Dear colleague,

Under the premises set out below, the density and the current of a relativistic electron system together fix its ground state. I put this to you as a worked problem, in which you start from a given density and current in a model of bulk platinum and recover the Kohn–Sham potentials that produce them.

## The problem

A static load holds a crystal of fcc platinum in a purely longitudinal strain along a cube axis $x$. The compressive stress along that axis is $P_1\cos qx$, with $P_1$ = 10 MPa and period $2\pi/q$ = 10 nm. Use Hooke's law with the compiled room-temperature value $C_{11}$ = 346.7 GPa (listed by Blaschke).

For the electrons, take a gas at zero temperature on a positive background that is uniform before loading. Its mean density $n_0$ follows from four atoms in a cubic cell of assumed edge $a$ = 0.4 nm, with an assumed $N_v$ = 10 electrons per atom. All electronic results below belong to this model.

Suppose that the electron density follows the compression of the lattice, and that a static magnetic field maintains an equilibrium electric current along $y$:

$$n=n_0+n_1\cos qx,\qquad \frac{n_1}{n_0}=\frac{P_1}{C_{11}},\qquad \mathbf J=J_1\cos qx\;\hat{\mathbf y},$$

with $J_1$ = 100 A/mm².

1. Show that the four-current fixes the ground state up to gauge.
2. Derive the Dirac–Kohn–Sham equations in their no-pair form.
3. Find the Kohn–Sham potentials that produce the given $n$ and $\mathbf J$, to first order in the amplitudes and to lowest order in $q/k_F$, where $k_F$ is the Fermi wave number.
4. Check the inequality behind the theorem for the modulated and the uniform gas, and find the kinetic energy that the modulation costs.

## Conventions

I use SI units. The electron has mass $m$ and charge $-e$, and $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices in the standard representation. The potential energy of an electron is $v$, the vector potential is $\mathbf A$, and both are static. The particle current is $\mathbf j$, so that $\mathbf J=-e\mathbf j$. With the metric $(+,-,-,-)$ I define

$$j^\mu=(cn,\ \mathbf j),\qquad V^\mu=(v/c,\ -e\mathbf A),\qquad j_\mu V^\mu=nv+e\,\mathbf j\cdot\mathbf A .$$

Integrals run over a large periodic volume, a bar denotes a spatial average, and one-electron energies include the rest energy.

## 1. The theorem

The one-electron Dirac operator is

$$D=c\,\boldsymbol\alpha\cdot(\mathbf p+e\mathbf A)+\beta mc^2+v .$$

It is linear in both potentials. For the Dirac field $\hat\psi$, the density $\hat\psi^\dagger\hat\psi$ and the current $c\,\hat\psi^\dagger\boldsymbol\alpha\hat\psi$ contain no potential, and the external field enters the Hamiltonian through $\int\hat\jmath_\mu V^\mu\,d^3r$. There is no diamagnetic term in $\mathbf A^2$.

Adding $\nabla\Lambda$ to $\mathbf A$ multiplies the field by the phase $e^{-ie\Lambda/\hbar}$. Adding a constant to $v$ shifts all energies of a given total charge equally. Neither change affects $j^\mu$, so the four-current cannot determine the gauge. I fix it by $\nabla\cdot\mathbf A=0$, $\overline{\mathbf A}=0$ and one rule for the constant in $v$.

The spectrum of $D$ has no lower bound. I take the minimum principle to refer to renormalised energies, from which the vacuum energy has been subtracted and in which charge and mass take their physical values. For the class of gauge-fixed potentials considered, at fixed total charge, I take two premises.

- The renormalised energy of a state $\Psi$ keeps the linear form $E_V[\Psi]=F[\Psi]+\int j_\mu[\Psi]\,V^\mu\,d^3r$, where $F[\Psi]$ and $j^\mu[\Psi]$ are finite and independent of $V^\mu$.
- Each potential has a nondegenerate ground state, whose renormalised energy in that potential lies strictly below that of every other ground state of the class.

Let $V^\mu$ and $V'^\mu$ have different ground states $\Psi$ and $\Psi'$, with four-currents $j^\mu$ and $j'^\mu$. The second premise gives

$$E_V[\Psi]<E_V[\Psi'],\qquad E_{V'}[\Psi']<E_{V'}[\Psi].$$

When you add these inequalities, $F[\Psi]$ and $F[\Psi']$ cancel, leaving

$$\int (j_\mu-j'_\mu)(V^\mu-V'^\mu)\,d^3r<0. \tag{1}$$

Equal four-currents would make the left side zero. Different ground states therefore have different four-currents, and the ground state is a functional $\Psi[j^\mu]$ up to gauge. This is the relativistic Hohenberg–Kohn theorem. Writing $F[j^\mu]$ for $F[\Psi[j^\mu]]$, we obtain

$$E_V[j^\mu]=F[j^\mu]+\int j_\mu V^\mu\,d^3r. \tag{2}$$

By the second premise, the ground-state four-current of $V^\mu$ minimises this expression among the four-currents of the class.

## 2. The Dirac–Kohn–Sham equations

I now assume that the same four-current belongs to non-interacting Dirac electrons in some potentials $v_s$ and $\mathbf A_s$, and that the functionals are differentiable.

The no-pair form drops the contribution of the vacuum to the four-current and to the kinetic energy. Choose the constant in $v_s$ so that $v_s\le0$ everywhere. For $v_s=0$ the spectrum has an upper branch at or above $mc^2$ and a lower branch at or below $-mc^2$, as equation (7) will show. A non-positive potential cannot raise a level, so the lower branch stays at or below $-mc^2$. I take $v_s$ too shallow to pull an upper level down that far. The occupied orbitals are then those with $-mc^2<\varepsilon_i\le\varepsilon_F$, where $\varepsilon_F$ is the Fermi level, and

$$n=\sum_i\phi_i^\dagger\phi_i,\qquad \mathbf j=c\sum_i\phi_i^\dagger\boldsymbol\alpha\,\phi_i,$$

$$T_s=\sum_i\int\phi_i^\dagger\,(c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2)\,\phi_i\,d^3r .$$

Write $F=T_s+E_{\rm Hxc}$, which defines the Hartree, exchange and correlation energy. A variation of $\phi_i^\dagger$ changes the density by $\delta\phi_i^\dagger\phi_i$ and the current by $c\,\delta\phi_i^\dagger\boldsymbol\alpha\phi_i$. Making (2) stationary, with multipliers $\varepsilon_i$ for the normalisation, gives

$$\left[c\,\boldsymbol\alpha\cdot(\mathbf p+e\mathbf A_s)+\beta mc^2+v_s\right]\phi_i=\varepsilon_i\phi_i, \tag{3}$$

where, up to gauge,

$$v_s=v+\frac{\delta E_{\rm Hxc}}{\delta n},\qquad e\mathbf A_s=e\mathbf A+\frac{\delta E_{\rm Hxc}}{\delta\mathbf j}. \tag{4}$$

In atomic units, $\hbar=m=e=1$, the operator in (3) reads $c\,\boldsymbol\alpha\cdot(\mathbf p+\mathbf A_s)+\beta c^2+v_s$, and the retained levels lie above $-c^2$.

## 3. From the four-current to the potentials

Since you are given the four-current, you can invert (3) without knowing $E_{\rm Hxc}$.

For a constant potential $v_0$ and $\mathbf A_s=0$, the orbitals are plane waves with energies $v_0\pm\sqrt{m^2c^4+\hbar^2c^2k^2}$. Filling the upper branch with two spin states per wave vector gives

$$n_0=\frac{k_F^3}{3\pi^2},\qquad \xi=\frac{\hbar k_F}{mc},\qquad \gamma=\sqrt{1+\xi^2},\qquad \varepsilon_F-v_0=\gamma mc^2 .$$

Time reversal leaves $n$ and $v_s$ unchanged and reverses $\mathbf j$ and $\mathbf A_s$. To first order, therefore, $v_s$ drives no current and $\mathbf A_s$ changes no density. The unperturbed gas is homogeneous and isotropic, so each response has the wave vector of its cause, and a transverse vector potential drives a current parallel to itself. We thus look for

$$v_s=v_0+v_1\cos qx,\qquad \mathbf A_s=A_1\cos qx\;\hat{\mathbf y},$$

with $v_0=-|v_1|$ to keep $v_s\le0$.

**The density.** In the long-wave limit the gas fills locally up to the common Fermi level:

$$\varepsilon_F-v_s(x)=\sqrt{m^2c^4+\hbar^2c^2\,[3\pi^2n(x)]^{2/3}} .$$

At the Fermi surface $d\varepsilon/dk=\hbar^2k_F/\gamma m$ and $dn/dk=k_F^2/\pi^2$. Linearising then gives

$$n_1=-g\,v_1,\qquad g=\frac{\gamma\,m k_F}{\pi^2\hbar^2}, \tag{5}$$

where $g$ is the density of states per volume at the Fermi level.

**The current.** A constant $v_s$ shifts the levels and $\varepsilon_F$ alike, so I set it to zero for this step. Let $\boldsymbol\Pi=\mathbf p+e\mathbf A_s$ and $\mathbf B_s=\nabla\times\mathbf A_s$. For the Pauli matrices $\boldsymbol\sigma$, the relation $\boldsymbol\Pi\times\boldsymbol\Pi=-ie\hbar\mathbf B_s$ gives $(\boldsymbol\sigma\cdot\boldsymbol\Pi)^2=\Pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B_s$. Since $\boldsymbol\alpha$ anticommutes with $\beta$, the square of the operator in (3) consists of two identical blocks,

$$m^2c^4+2mc^2H_P,\qquad H_P=\frac{\Pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B_s}{2m}. \tag{6}$$

Here $H_P$ is the Pauli Hamiltonian. It contains the term in $\mathbf A_s^2$, so the linear Dirac coupling already includes the diamagnetic response. Its eigenvalues $w$ are non-negative, because $H_P=(\boldsymbol\sigma\cdot\boldsymbol\Pi)^2/2m$. The Dirac levels are therefore $\pm\varepsilon(w)$, with

$$\varepsilon(w)=\sqrt{m^2c^4+2mc^2w}\ \ge\ mc^2. \tag{7}$$

Each Pauli eigenspinor yields one orbital of the upper branch: use it for the upper two components, and apply $c\,\boldsymbol\sigma\cdot\boldsymbol\Pi/(\varepsilon+mc^2)$ to it for the lower two. The number of retained Dirac levels per volume below $\varepsilon(w)$ thus equals the number $N_P(w)$ of Pauli levels per volume below $w$. At zero temperature the grand potential per volume is

$$\Omega=-\int_0^{w_F}N_P(w)\,\frac{d\varepsilon}{dw}\,dw,\qquad \varepsilon(w_F)=\varepsilon_F .$$

Now use the Pauli and Landau susceptibilities of a free, non-relativistic gas at zero temperature, with the weak-field limit taken before the long-wave limit. At Fermi energy $w=\hbar^2k^2/2m$, the spin part is $\mu_0\mu_B^2mk/\pi^2\hbar^2$, with $\mu_B=e\hbar/2m$, and the orbital part is $-1/3$ of it. Their sum is

$$\chi_P(w)=\frac{\mu_0e^2k}{6\pi^2m}.$$

The field changes the grand potential per volume of that gas by $-\chi_P\overline{B_s^2}/2\mu_0$. The particle number is minus the derivative of the grand potential with respect to the Fermi energy, so

$$\delta N_P(w)=\frac{\overline{B_s^2}}{2\mu_0}\,\frac{d\chi_P}{dw}.$$

Insert this into $\Omega$ and change the variable to $u=\hbar k/mc$, for which $d\varepsilon/dw=(1+u^2)^{-1/2}$. The result is $\delta\Omega=-\chi\overline{B_s^2}/2\mu_0$, with

$$\chi=\frac{\mu_0e^2c}{6\pi^2\hbar}\int_0^\xi\frac{du}{\sqrt{1+u^2}}=\frac{\mu_0e^2c}{6\pi^2\hbar}\,\operatorname{arsinh}\xi. \tag{8}$$

By the Hellmann–Feynman theorem, a small change of $\mathbf A_s$ changes $\Omega$ by $-\overline{\mathbf J\cdot\delta\mathbf A_s}$. Varying $\overline{B_s^2}$ and integrating by parts then gives $\mathbf J=(\chi/\mu_0)\nabla\times\mathbf B_s$. For our potential $\mathbf B_s=-qA_1\sin qx\;\hat{\mathbf z}$, whose curl is $q^2A_1\cos qx\;\hat{\mathbf y}$. Together with (5), this completes the inversion:

$$v_1=-\frac{n_1}{g},\qquad A_1=\frac{\mu_0J_1}{\chi q^2}. \tag{9}$$

**The numbers.** With $mc^2$ = 511 keV and $\hbar/mc$ = 0.386 pm, the data give:

| Quantity | Value |
|---|---|
| $n_0=4N_v/a^3$ | 625 nm⁻³ |
| $k_F=(3\pi^2n_0)^{1/3}$ | 26.5 nm⁻¹ |
| $q$ | 0.628 nm⁻¹ |
| $q/k_F$ | 0.0238 |
| $\xi$ | 0.0102 |
| $P_1/C_{11}$ | 2.88 × 10⁻⁵ |
| $n_1$ | 0.0180 nm⁻³ |
| $g$, from (5) | 35.2 eV⁻¹ nm⁻³ |
| $\chi$, from (8) | 1.58 × 10⁻⁵ |

The scalar amplitude is

$v_1$ = −(0.0180 nm⁻³)/(35.2 eV⁻¹ nm⁻³) = **−0.513 meV**.

Its sign puts the potential minima where the electrons accumulate. The full depth of $v_s$ is $2|v_1|$ = 1.03 meV, less than the gap $2mc^2$ between the branches, so no upper level reaches $-mc^2$, as the no-pair form required.

The vector amplitude is

$A_1$ = (1.26 × 10⁻⁶ T m/A)(1.00 × 10⁸ A/m²)/[(1.58 × 10⁻⁵)(6.28 × 10⁸ m⁻¹)²] = **2.01 × 10⁻¹¹ T m**,

which corresponds to a field amplitude $qA_1$ = **12.6 mT**. These are the Kohn–Sham potentials; the external ones differ from them by the derivatives of $E_{\rm Hxc}$ in (4).

In the limit $c\to\infty$ at fixed density, both $\gamma$ and $(\operatorname{arsinh}\xi)/\xi$ tend to 1. Compared with that limit, relativity lowers $|v_1|$ by the fraction $1-1/\gamma$ = 5.22 × 10⁻⁵ and raises $A_1$ by the fraction $\xi/\operatorname{arsinh}\xi-1$ = 1.74 × 10⁻⁵.

Both fractions grow as $\xi^2$ for $\xi\ll1$ and become substantial only as $\xi$ approaches 1. The plot shows them against $\xi$, each measured from the limit $c\to\infty$ at the same $n_0$, $n_1$, $J_1$ and $q$. The vertical line marks our model of platinum, $\xi$ = 0.0102, well inside the quadratic range, where the fractional change of $|v_1|$ is about three times that of $A_1$.

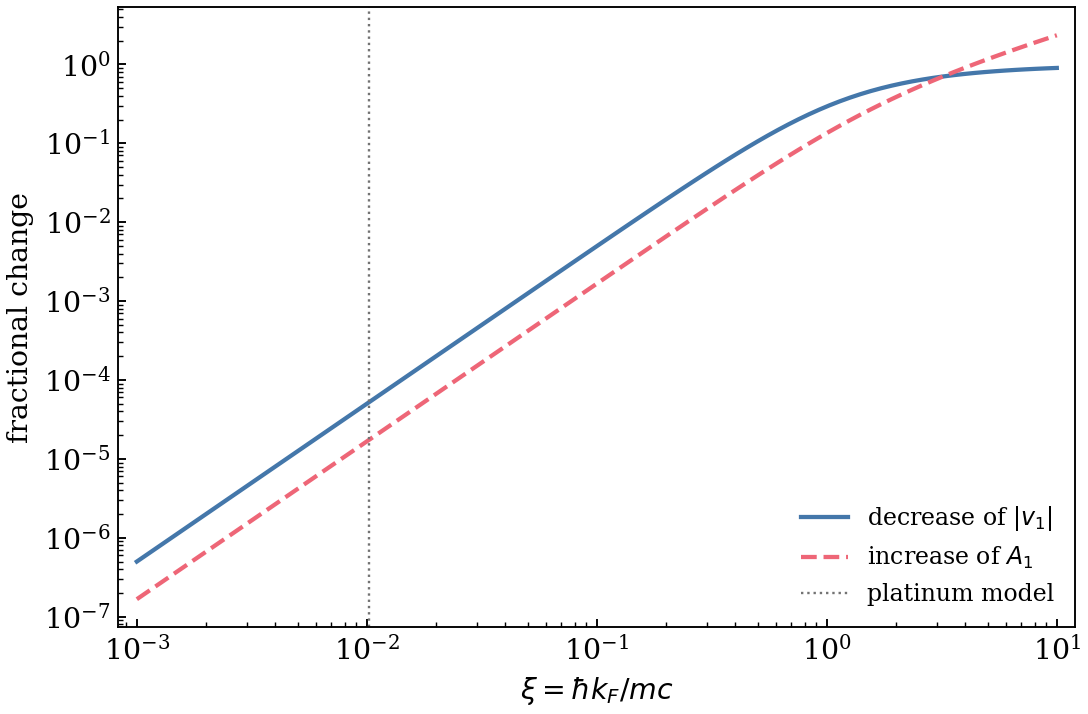

## 4. The inequality and the energy cost

Take the modulated and the uniform Kohn–Sham gas as the two systems in (1). The constant $v_0$ drops out because both hold the same number of electrons. Since $\overline{\cos^2qx}=1/2$, the left side per volume is

$$W=\tfrac12\,(n_1v_1-J_1A_1)=-\frac{n_1^2}{2g}-\frac{\mu_0J_1^2}{2\chi q^2}. \tag{10}$$

The density term is −740 J/m³ and the current term is −0.00101 J/m³. Because $g$ and $\chi$ are positive, $W$ is negative for any nonzero modulation of this form. This pair of states thus satisfies (1), to the order calculated.

To find the cost, multiply $v_1$ and $A_1$ by a factor $s$ that grows from 0 to 1, at fixed $v_0$ and electron number. The response grows in proportion to $s$, so the Hellmann–Feynman theorem gives a change $\int_0^1 sW\,ds=W/2$ in the sum of occupied levels per volume. That sum consists of the kinetic energy and the coupling energy, and the coupling energy changes by $W$. The kinetic energy per volume therefore changes by $-W/2$:

$$\Delta t_s=\frac{n_1^2}{4g}+\frac{\mu_0J_1^2}{4\chi q^2}. \tag{11}$$

The density wave costs **370 J/m³** and the current costs **5.03 × 10⁻⁴ J/m³**.

Equation (11) contains no potential. It is the four-current functional $T_s$ of the model, per volume and measured from the uniform gas, to second order in the amplitudes and lowest order in $q/k_F$. If you add the coupling $\tfrac12(n_1v_1-J_1A_1)$ and vary $n_1$ and $J_1$ at fixed potentials, you find a single minimum, at the amplitudes that satisfy (9).

Finally, reverse $J_1$. By (9), $A_1$ changes sign while $v_1$ stays the same, and you obtain the time-reversed ground state. It has the same density and the opposite magnetic field $\mathbf B_s$, so no gauge transformation connects it to the first. The density cannot tell these two states apart, and the four-current does.